# The centroid-virial estimator of the kinetic energy and its variance

**Question.** A set of nuclei is represented by a ring polymer of $P$ beads.

- (a) Derive the primitive estimator of the kinetic energy.
- (b) Transform the ring polymer to its centroid and internal modes.
- (c) Derive the centroid-virial estimator and show that it has the same mean as the primitive estimator at each $P$.
- (d) Find the mean and the variance of both estimators for a harmonic well.
- (e) Show that the centroid-virial variance is bounded in $P$ and that the primitive variance is not.
- (f) Sum the series and take the limit $P\to\infty$.
- (g) Evaluate the results for a harmonic model of the C–H stretch of methane at 110 K.

## Premises and conventions

1. The nuclei are distinguishable and in canonical equilibrium at temperature $T$, with $\beta=1/(k_BT)$. They have $d$ Cartesian coordinates in all, collected in the vector $\mathbf q$, and coordinate $i$ carries the mass $m_i$. The Hamiltonian is
$$\hat H=\hat K+V(\hat{\mathbf q}),\qquad \hat K=\sum_{i=1}^{d}\frac{\hat p_i^2}{2m_i}.$$
2. The potential $V$ is independent of the masses and continuously differentiable. It confines the nuclei, in the sense that $V(\mathbf q)\ge b|\mathbf q|-b'$ for constants $b>0$ and $b'$, and $|\nabla V|$ is bounded by a polynomial in $|\mathbf q|$.
3. The beads are $\mathbf q_0,\dots,\mathbf q_{P-1}$, with $\mathbf q_P\equiv\mathbf q_0$. Their centroid is $\mathbf q_c=P^{-1}\sum_j\mathbf q_j$.
4. Angle brackets denote the average over the $P$-bead distribution defined in part (a). An estimator $A$ is a function of one bead configuration, and its variance is $\operatorname{Var}A=\langle A^2\rangle-\langle A\rangle^2$.

Parts (a) to (c) hold for any potential that satisfies premise 2. From part (d) onward the potential is quadratic.

## (a) The primitive estimator

**Step 1. Write the kinetic energy as a mass derivative.** Multiply all masses by a common factor $\lambda$, so that $\hat H_\lambda=\hat K/\lambda+V$ and $Z(\lambda)=\operatorname{Tr}e^{-\beta\hat H_\lambda}$. The cyclic property of the trace gives
$$\frac{\partial Z}{\partial\lambda}=-\beta\operatorname{Tr}\left(\frac{\partial\hat H_\lambda}{\partial\lambda}\,e^{-\beta\hat H_\lambda}\right),\qquad \frac{\partial\hat H_\lambda}{\partial\lambda}=-\frac{\hat K}{\lambda^2}.$$
The quantum thermal mean of the kinetic energy is therefore
$$K=\frac1\beta\,\frac{\partial\ln Z}{\partial\lambda}\bigg|_{\lambda=1}.\tag{1}$$

**Step 2. Discretise the trace.** For a continuous, confining potential that is bounded below, the Trotter product formula gives $Z=\lim_{P\to\infty}Z_P$, where
$$Z_P=\operatorname{Tr}\left(e^{-\beta\hat K/P}e^{-\beta V/P}\right)^P.$$
Insert a complete set of position states between successive factors. The potential factor is diagonal in these states. The kinetic factor is a Gaussian integral over the momenta, with the value
$$\langle\mathbf q'|e^{-\beta\hat K/P}|\mathbf q\rangle=\prod_{i=1}^d\left(\frac{m_iP}{2\pi\beta\hbar^2}\right)^{1/2}\exp\left[-\frac{m_iP\,(q_i'-q_i)^2}{2\beta\hbar^2}\right].$$
Multiplying the $P$ factors around the ring gives
$$Z_P=\prod_{i=1}^d\left(\frac{m_iP}{2\pi\beta\hbar^2}\right)^{P/2}\int d\mathbf q_0\cdots d\mathbf q_{P-1}\;e^{-\beta U},\qquad U=U_{\rm spr}+U_{\rm pot},\tag{2}$$
with
$$U_{\rm spr}=\frac{\omega_P^2}{2P}\sum_{j=0}^{P-1}\sum_{i=1}^d m_i\,(q_{j+1,i}-q_{j,i})^2,\qquad U_{\rm pot}=\frac1P\sum_{j=0}^{P-1}V(\mathbf q_j),\qquad \omega_P=\frac{P}{\beta\hbar}.$$
The $P$-bead distribution is $e^{-\beta U}$ divided by its integral. By premise 2 this weight decays at least exponentially in every direction of the bead space. All the averages below have polynomially bounded integrands, so they converge absolutely.

**Step 3. Differentiate.** Define the $P$-bead kinetic energy $K_P$ by equation (1) with $Z_P$ in place of $Z$. When the masses are scaled, the prefactor in (2) gains a factor $\lambda^{dP/2}$, the spring energy becomes $\lambda U_{\rm spr}$, and $U_{\rm pot}$ is unchanged. The derivative of $\ln Z_P$ at $\lambda=1$ is thus $dP/2-\beta\langle U_{\rm spr}\rangle$, and
$$K_P=\langle K_{\rm prim}\rangle,\qquad K_{\rm prim}=\frac{dP}{2\beta}-U_{\rm spr}.\tag{3}$$
The function $K_{\rm prim}$ is the primitive estimator.

## (b) Centroid and internal modes

**Step 4. Choose an orthogonal transformation.** For $j,k=0,\dots,P-1$ let
$$C_{jk}=\frac1{\sqrt P}\left(\cos\frac{2\pi jk}{P}+\sin\frac{2\pi jk}{P}\right).$$
The addition theorems give
$$P\,C_{jk}C_{jl}=\cos\frac{2\pi j(k-l)}{P}+\sin\frac{2\pi j(k+l)}{P}.$$
Summed over $j$, the cosine yields $P\delta_{kl}$ and the sine yields zero. Hence $C$ is orthogonal, and the change of variables
$$\mathbf q_j=\sum_{k=0}^{P-1}C_{jk}\mathbf u_k,\qquad \mathbf u_k=\sum_{j=0}^{P-1}C_{jk}\mathbf q_j$$
preserves the volume element. Since $C_{j0}=1/\sqrt P$, the mode $k=0$ is $\mathbf u_0=\sqrt P\,\mathbf q_c$. Subtracting its contribution from each bead leaves
$$\mathbf q_j-\mathbf q_c=\sum_{k=1}^{P-1}C_{jk}\mathbf u_k.\tag{4}$$
The modes with $k\ne0$ are the internal modes. They have $d(P-1)$ Cartesian components.

**Step 5. Diagonalise the springs.** Each column of $C$ is periodic in $j$ and satisfies
$$2C_{jk}-C_{j+1,k}-C_{j-1,k}=\left(2-2\cos\frac{2\pi k}{P}\right)C_{jk}=4\sin^2\frac{\pi k}{P}\;C_{jk}.$$
For each Cartesian component, a shift of the index around the ring gives $\sum_j(q_{j+1}-q_j)^2=\sum_jq_j(2q_j-q_{j+1}-q_{j-1})$. Substituting the modes and using orthogonality, we obtain
$$U_{\rm spr}=\frac1{2P}\sum_{k=1}^{P-1}\sum_{i=1}^d m_i\,\omega_k^2\,u_{k,i}^2,\qquad \omega_k=\frac{2P}{\beta\hbar}\sin\frac{\pi k}{P}.\tag{5}$$
The centroid is absent from (5) because $\omega_0=0$, whereas $\omega_k>0$ for each internal mode.

## (c) The centroid-virial estimator

**Step 6. Integrate by parts over one internal component.** Let $u$ be any component $u_{k,i}$ with $k\neq0$, and hold all other variables fixed. Then
$$\int_{-\infty}^{\infty}u\,\frac{\partial U}{\partial u}\,e^{-\beta U}du=-\frac1\beta\Big[u\,e^{-\beta U}\Big]_{-\infty}^{\infty}+\frac1\beta\int_{-\infty}^{\infty}e^{-\beta U}du.$$
The boundary term vanishes, because the springs supply a Gaussian factor in $u$ and $U_{\rm pot}$ is bounded below. Integrate over the remaining variables, in any order since the integrals converge absolutely, and normalise. The result is $\langle u\,\partial U/\partial u\rangle=1/\beta$. Summing over the $d(P-1)$ internal components gives
$$\left\langle\sum_{k=1}^{P-1}\mathbf u_k\cdot\frac{\partial U}{\partial\mathbf u_k}\right\rangle=\frac{d(P-1)}{\beta}.\tag{6}$$

**Step 7. Evaluate the left side.** By (5), the spring energy is homogeneous of degree two in the internal modes. Euler's theorem for homogeneous functions gives
$$\sum_{k=1}^{P-1}\mathbf u_k\cdot\frac{\partial U_{\rm spr}}{\partial\mathbf u_k}=2U_{\rm spr}.$$
For the potential term, the chain rule gives $\partial U_{\rm pot}/\partial\mathbf u_k=P^{-1}\sum_jC_{jk}\nabla V(\mathbf q_j)$. Exchanging the two sums and using (4),
$$\sum_{k=1}^{P-1}\mathbf u_k\cdot\frac{\partial U_{\rm pot}}{\partial\mathbf u_k}=\frac1P\sum_{j=0}^{P-1}(\mathbf q_j-\mathbf q_c)\cdot\nabla V(\mathbf q_j).$$

**Step 8. Eliminate the spring energy.** Insert both expressions in (6) and divide by two:
$$\langle U_{\rm spr}\rangle=\frac{d(P-1)}{2\beta}-\left\langle\frac1{2P}\sum_{j=0}^{P-1}(\mathbf q_j-\mathbf q_c)\cdot\nabla V(\mathbf q_j)\right\rangle.$$
When this is substituted in (3), the terms $dP/(2\beta)$ cancel. What remains is the mean of the centroid-virial estimator,
$$\boxed{K_{\rm cv}=\frac{d}{2\beta}+\frac1{2P}\sum_{j=0}^{P-1}(\mathbf q_j-\mathbf q_c)\cdot\nabla V(\mathbf q_j),\qquad\langle K_{\rm cv}\rangle=\langle K_{\rm prim}\rangle=K_P.}\tag{7}$$
No limit in $P$ was taken in Steps 3 to 8. The equality of the means therefore holds at each $P$, and the two estimators share the same discretisation error $K_P-K$. For $P=1$ the single bead is its own centroid, and (7) reduces to the classical equipartition value $d/(2\beta)$.

## (d) Mean and variance in a harmonic well

**Step 9. Reduce to independent Gaussian variables.** Take $d=1$ and $V=\tfrac12m\omega^2q^2$ with $\omega>0$. Orthogonality gives $\sum_jq_j^2=\sum_ku_k^2$, so that
$$\beta U=\frac{\beta m}{2P}\sum_{k=0}^{P-1}(\omega^2+\omega_k^2)\,u_k^2=\frac12\sum_{k=0}^{P-1}z_k^2,\qquad z_k=\left[\frac{\beta m(\omega^2+\omega_k^2)}{P}\right]^{1/2}u_k.$$
The weight factorises, and the $z_k$ are independent standard normal variables. Their moments are $\langle z_k^2\rangle=1$ and $\langle z_k^4\rangle=3$, whence $\operatorname{Var}z_k^2=2$. Define
$$x=\beta\hbar\omega,\qquad a_k=\frac{\omega^2}{\omega^2+\omega_k^2}=\frac{x^2}{x^2+4P^2\sin^2(\pi k/P)}.\tag{8}$$
Then $a_0=1$, and $0<a_k<1$ for the internal modes.

**Step 10. Express the estimators in these variables.** The gradient is $V'(q_j)=m\omega^2q_j$. Because the displacements from the centroid sum to zero, equation (4) gives
$$\sum_j(q_j-q_c)\,q_j=\sum_j(q_j-q_c)^2=\sum_{k=1}^{P-1}u_k^2.$$
Insert this in (7), insert (5) in (3), and replace $u_k$ by $z_k$:
$$K_{\rm cv}=\frac1{2\beta}+\frac1{2\beta}\sum_{k=1}^{P-1}a_kz_k^2,\qquad K_{\rm prim}=\frac{P}{2\beta}-\frac1{2\beta}\sum_{k=1}^{P-1}(1-a_k)\,z_k^2.\tag{9}$$
The mass has cancelled from both expressions.

**Step 11. Take the moments.** Setting $\langle z_k^2\rangle=1$ in either expression gives the same mean, as (7) requires:
$$K_P=\frac1{2\beta}\sum_{k=0}^{P-1}a_k.\tag{10}$$
Variances of independent terms add, and a term $c\,z_k^2$ with constant $c$ has variance $2c^2$. Hence
$$\boxed{\operatorname{Var}K_{\rm cv}=\frac1{2\beta^2}\sum_{k=1}^{P-1}\left[\frac{\omega^2}{\omega^2+\omega_k^2}\right]^2,}\tag{11}$$
and
$$\operatorname{Var}K_{\rm prim}=\frac1{2\beta^2}\sum_{k=1}^{P-1}\left[\frac{\omega_k^2}{\omega^2+\omega_k^2}\right]^2.\tag{12}$$
A mode with $\omega_k\gg\omega$ contributes nearly $1/(2\beta^2)$ to (12), while its contribution to (11) is smaller than $1/(2\beta^2)$ by a factor of at least $(\omega_k/\omega)^4$.

**Step 12. Extend to several coordinates.** Let $V$ be a positive definite quadratic form in $d$ coordinates. Pass to the mass-weighted coordinates $\sqrt{m_i}\,q_i$ and rotate to the principal axes of $V$. The spring energy stays a sum of squares, and the product $(\mathbf q_j-\mathbf q_c)\cdot\nabla V$ is invariant under a linear change of coordinates. The weight then factorises into $d$ oscillators, and each estimator is a sum of $d$ independent terms of the form (9). Equations (10) to (12) are therefore to be summed over the $d$ vibrational frequencies.

## (e) Bounds that hold at each $P$

**Step 13. Bound the coefficients.** For $1\le k\le P-1$ put $n=\min(k,P-k)$, so that $\pi n/P\le\pi/2$. The sine is concave on $[0,\pi/2]$ and lies above its chord there. Consequently
$$\sin\frac{\pi k}{P}=\sin\frac{\pi n}{P}\ge\frac{2n}{P},\qquad a_k\le\frac{x^2}{x^2+16n^2}.$$
The bound on $a_k$ does not contain $P$.

**Step 14. Compare the sums with integrals.** Each positive integer $n$ occurs at most twice as $k$ runs over the internal modes. For a positive decreasing function, the sum over $n\ge1$ does not exceed the integral from zero to infinity. Thus
$$\sum_{k=1}^{P-1}a_k^2\le2\int_0^\infty\frac{x^4\,dy}{(x^2+16y^2)^2}=\frac{\pi x}{8},\qquad \sum_{k=1}^{P-1}a_k\le2\int_0^\infty\frac{x^2\,dy}{x^2+16y^2}=\frac{\pi x}{4}.$$
The first inequality, inserted in (11), gives
$$\boxed{\operatorname{Var}K_{\rm cv}\le\frac{\pi x}{16\beta^2}=\frac{\pi}{16}\,\hbar\omega\,k_BT\quad\text{for every }P.}\tag{13}$$
For the primitive estimator, use $1-2a_k\le(1-a_k)^2\le1$ in (12) together with the second inequality:
$$\frac{P-1-\pi x/2}{2\beta^2}\le\operatorname{Var}K_{\rm prim}\le\frac{P-1}{2\beta^2}.\tag{14}$$
At fixed temperature and frequency, the primitive variance divided by $P$ therefore tends to $1/(2\beta^2)$.

The mean of $M$ independent configurations has variance $\operatorname{Var}A/M$. A standard error $\varepsilon$ thus requires
$$M=\frac{\operatorname{Var}A}{\varepsilon^2}\tag{15}$$
configurations. By (13) and (14), this number is bounded in $P$ for $K_{\rm cv}$ and grows asymptotically in proportion to $P$ for $K_{\rm prim}$.

## (f) Closed forms and the limit

**Step 15. Sum the coefficients.** Let $s_1=\sum_{k=0}^{P-1}a_k$ and $s_2=\sum_{k=0}^{P-1}a_k^2$, both including the centroid term. Define $\theta>0$ by $\sinh\theta=x/(2P)$, so that
$$a_k=\frac{\sinh^2\theta}{\sinh^2\theta+\sin^2(\pi k/P)}.$$
With $\mathrm i$ the imaginary unit,
$$4\sinh^2\theta+4\sin^2\frac{\pi k}{P}=e^{-2\theta}\left|e^{2\theta}-e^{2\pi\mathrm ik/P}\right|^2.$$
The factorisation $\prod_k(w-e^{2\pi\mathrm ik/P})=w^P-1$, taken at $w=e^{2\theta}$, then gives
$$\prod_{k=0}^{P-1}\left(4\sinh^2\theta+4\sin^2\frac{\pi k}{P}\right)=4\sinh^2P\theta.$$
The logarithmic derivative of this identity with respect to $\theta$ reads $2s_1\coth\theta=2P\coth P\theta$. Therefore
$$s_1=P\tanh\theta\,\coth P\theta.\tag{16}$$

**Step 16. Sum their squares.** Differentiating $a_k$ gives $\tanh\theta\;\partial a_k/\partial\theta=2a_k(1-a_k)$. Summing over $k$ and solving for $s_2$,
$$s_2=s_1-\frac{\tanh\theta}{2}\frac{\partial s_1}{\partial\theta}=\frac P2\tanh\theta\,(1+\tanh^2\theta)\coth P\theta+\frac{P^2\tanh^2\theta}{2\sinh^2P\theta}.\tag{17}$$
Since $a_0=1$, equations (10) to (12) become
$$K_P=\frac{s_1}{2\beta},\qquad\operatorname{Var}K_{\rm cv}=\frac{s_2-1}{2\beta^2},\qquad\operatorname{Var}K_{\rm prim}=\frac{P-2s_1+s_2}{2\beta^2}.\tag{18}$$
Subtraction gives
$$\operatorname{Var}K_{\rm prim}-\operatorname{Var}K_{\rm cv}=\frac{P+1-4\beta K_P}{2\beta^2}.\tag{19}$$
The centroid-virial estimator has the smaller variance when $P+1>4\beta K_P$, and the larger one when this inequality is reversed.

**Step 17. Let $P\to\infty$ at fixed $x$.** In this limit $\theta\to0$, while $P\theta$ and $P\tanh\theta$ both tend to $x/2$. Equations (16) and (18) give
$$\lim_{P\to\infty}K_P=\frac{\hbar\omega}{4}\coth\frac x2.\tag{20}$$
To identify this limit, sum over the oscillator levels to obtain $Z=1/[2\sinh(x/2)]$. Scaling the mass at fixed potential replaces $x$ by $x/\sqrt\lambda$, and equation (1) then yields $K=(x/4\beta)\coth(x/2)$. This equals (20), so $K_P$ converges to the quantum kinetic energy.

Equations (17) and (18) give the finite limiting variance
$$\boxed{\lim_{P\to\infty}\operatorname{Var}K_{\rm cv}=\frac1{2\beta^2}\left[\frac x4\coth\frac x2+\frac{x^2}{8\sinh^2(x/2)}-1\right].}\tag{21}$$

## (g) Numerical illustration: the C–H stretch of methane

Model the stretch as one harmonic coordinate with an assumed wavenumber $\tilde\nu$ of 3000 cm⁻¹, so that $\hbar\omega=hc\tilde\nu$, with $h$ the Planck constant and $c$ the speed of light. The results below belong to this model. By Step 10, no mass is needed.

At 110 K the thermal energy $k_BT$ is 9.48 meV and the quantum $\hbar\omega$ is 372 meV, which makes $x$ equal to 39.2. Equation (20) gives a kinetic energy $K$ of 93.0 meV, against the classical value of 4.74 meV.

The table follows from (16) to (18). Here $\sigma$ is the square root of the variance for a single configuration.

| $P$ | $K_P$ (meV) | $1-K_P/K$ (%) | $\sigma_{\rm cv}$ (meV) | $\sigma_{\rm prim}$ (meV) | $\sigma_{\rm prim}^2/\sigma_{\rm cv}^2$ |
|---|---|---|---|---|---|
| 16 | 58.8 | 36.8 | 20.0 | 7.1 | 0.126 |
| 64 | 88.9 | 4.39 | 20.3 | 40.6 | 3.99 |
| 128 | 91.9 | 1.15 | 20.0 | 66.7 | 11.1 |
| 256 | 92.7 | 0.292 | 19.9 | 100.9 | 25.7 |
| 1024 | 93.0 | 0.0183 | 19.9 | 211.4 | 113 |

Each entry for $\sigma_{\rm cv}$ lies below the bound of 26.3 meV set by (13), and the limit given by (21) is 19.9 meV. In the first row $4\beta K_P$ equals 24.8 and exceeds $P+1$, so by (19) the primitive estimator has the smaller variance there. In the other four rows the centroid-virial estimator has the smaller variance.

The bead number $P$ is treated as continuous in the figure, which shows $\sigma_{\rm prim}$ and $\sigma_{\rm cv}$ from (16) to (18) on logarithmic axes, at 110 K and a wavenumber of 3000 cm⁻¹. The curves cross where $P+1=4\beta K_P$, near $P$ = 33. Beyond the crossing $\sigma_{\rm prim}$ keeps growing, asymptotically as $\sqrt P$, while $\sigma_{\rm cv}$ stays below the bound (13) and levels off at 19.9 meV.

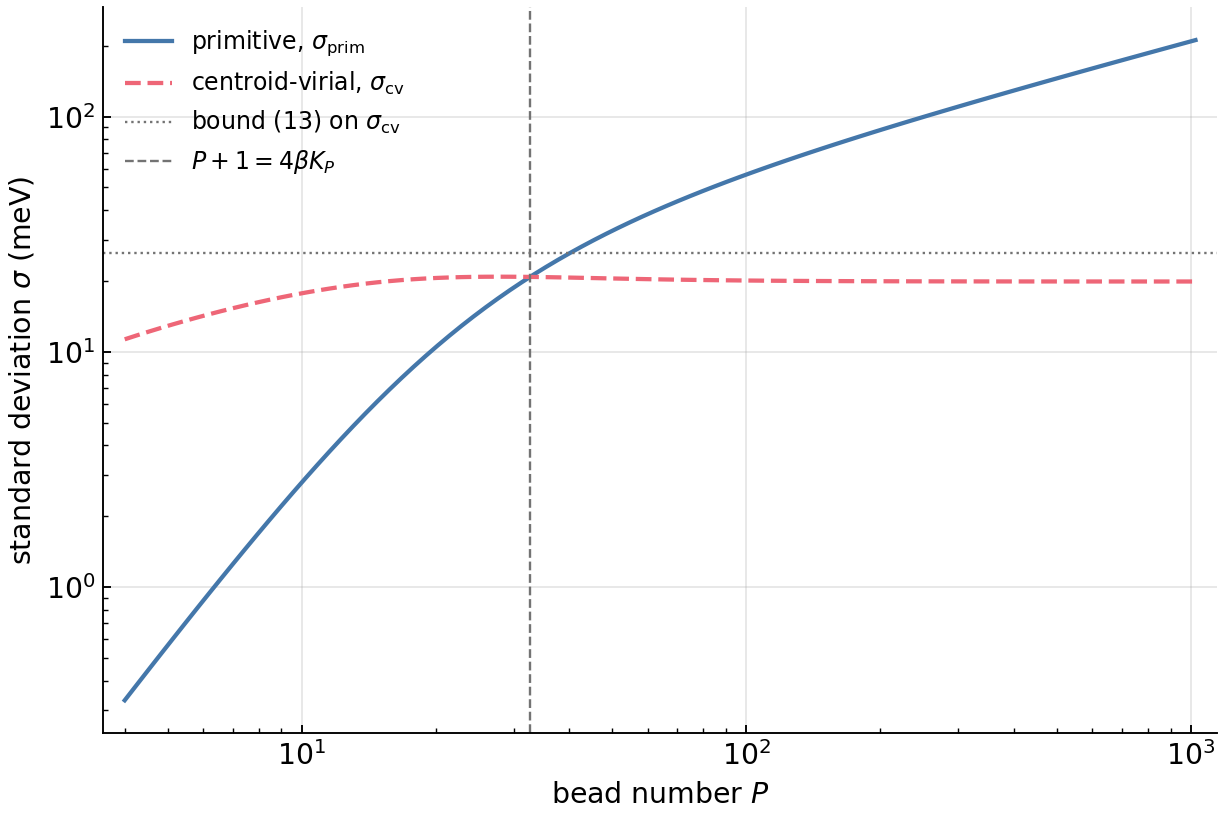

Require a discretisation error below 1 % and a standard error of 0.1 meV. The smallest tabulated bead number that meets the first requirement is 256. At this bead number, equation (15) calls for 1.0 × 10⁶ independent configurations with the primitive estimator and 4.0 × 10⁴ with the centroid-virial estimator. Both estimate the same mean of 92.7 meV, and the centroid-virial estimator reaches the required standard error with fewer configurations by a factor of **25.7**.